# Estimating a mesh error by counting images

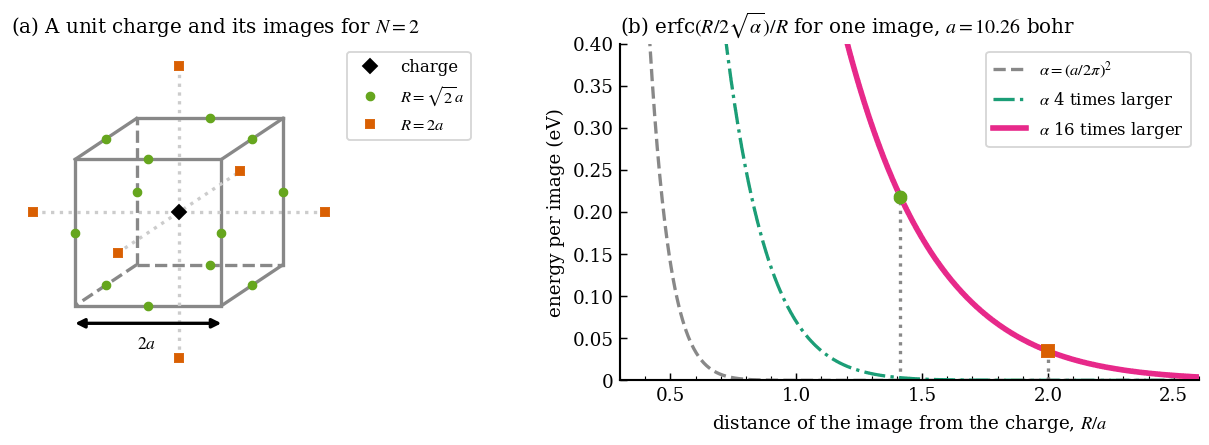

In an insulator, the exchange energy of an occupied level is an average over wavevectors $\mathbf q$ of a function that diverges as $1/q^2$. On a mesh of $N\times N\times N$ points, the infinite term at $\mathbf q=0$ has to be left out. A standard repair subtracts a function with the same divergence, $e^{-\alpha q^2}/q^2$ repeated periodically, and adds back its exactly known average. The parameter $\alpha$ is ours to choose. How much does a poor choice cost?

The answer is easiest to find in real space. A mesh with $N$ points along each direction describes a crystal that repeats after $N$ cells, so a charge placed in it acquires periodic images. Panel (a) shows the nearest ones for $N=2$ in a face-centred cubic crystal with cubic lattice constant $a$. The repair shifts the occupied level by

$$v_N=v_{\rm M}-\sum_{\mathbf R\ne0}\frac{\mathrm{erfc}(R/2\sqrt\alpha)}{R},$$

in atomic units, where $\mathbf R$ runs over the images and erfc is the complementary error function. The first term, $v_{\rm M}$, is the potential at a unit point charge due to all its images and a neutralising background. It doesn't depend on $\alpha$, and it is the correction we want. The sum is the error, and panel (b) gives the contribution of a single image in eV.

**The error for $N=2$.** Take the magenta curve, with $\alpha$ sixteen times $(a/2\pi)^2$. The total isn't plotted, but the two panels together supply it: one gives the number of images at each distance, the other the energy of each.

Start with the orange squares. There are six, each worth about 0.035 eV, which makes 0.21 eV. Now do the same for the green dots: count them along the edges of the cube in (a), and multiply by the height of the green marker in (b). This product dominates the sum.

The next shell is not drawn in (a). It lies at $R=\sqrt6\,a\approx2.45a$, where the magenta curve has fallen to about 0.007 eV. But this shell holds 24 images, so it adds about 0.17 eV, almost as much as the orange one. A small energy per image is therefore no reason to stop adding; the number in the shell matters too. Beyond this distance the decay wins, and the remaining shells add only a few hundredths of an eV.

Your three contributions should add up to about 3 eV. For $a=10.26$ bohr the correct shift $v_{\rm M}$ is $-6.1$ eV, so this choice of $\alpha$ pushes the occupied level too low by about half the correction itself.

**The error for $N=4$.** Keep the same large $\alpha$ and double $N$. Every image moves out to twice its distance, and the nearest twelve now sit at $2\sqrt2\,a\approx2.83a$, beyond the right-hand edge of panel (b). The value can still be found there, on another curve.

The argument of erfc contains only the ratio $R/\sqrt\alpha$. Doubling $R$ at fixed $\alpha$ gives the same argument as keeping $R$ and dividing $\alpha$ by four, which is the step from the magenta curve to the teal one. The factor $1/R$ then supplies an extra one half. So follow the dotted line below the green marker down to the teal curve, just above the axis at roughly 0.003 eV, and halve it. Twelve such images give

$$12\times\tfrac12\times0.003\ \text{eV}\approx0.02\ \text{eV}.$$

Doubling $N$ has reduced this error from about 3 eV to about 0.02 eV, while $v_{\rm M}$, which scales as $1/N$, has only halved.

The length to watch is $2\sqrt\alpha$. On the magenta curve it equals $4a/\pi\approx1.27a$, close to the nearest-image distance for $N=2$ but less than half of that for $N=4$. In wavevector space the same condition says that the Gaussian must be wide enough for the mesh to resolve. Once $2\sqrt\alpha$ is well below the shortest $R$, the choice of $\alpha$ ceases to matter.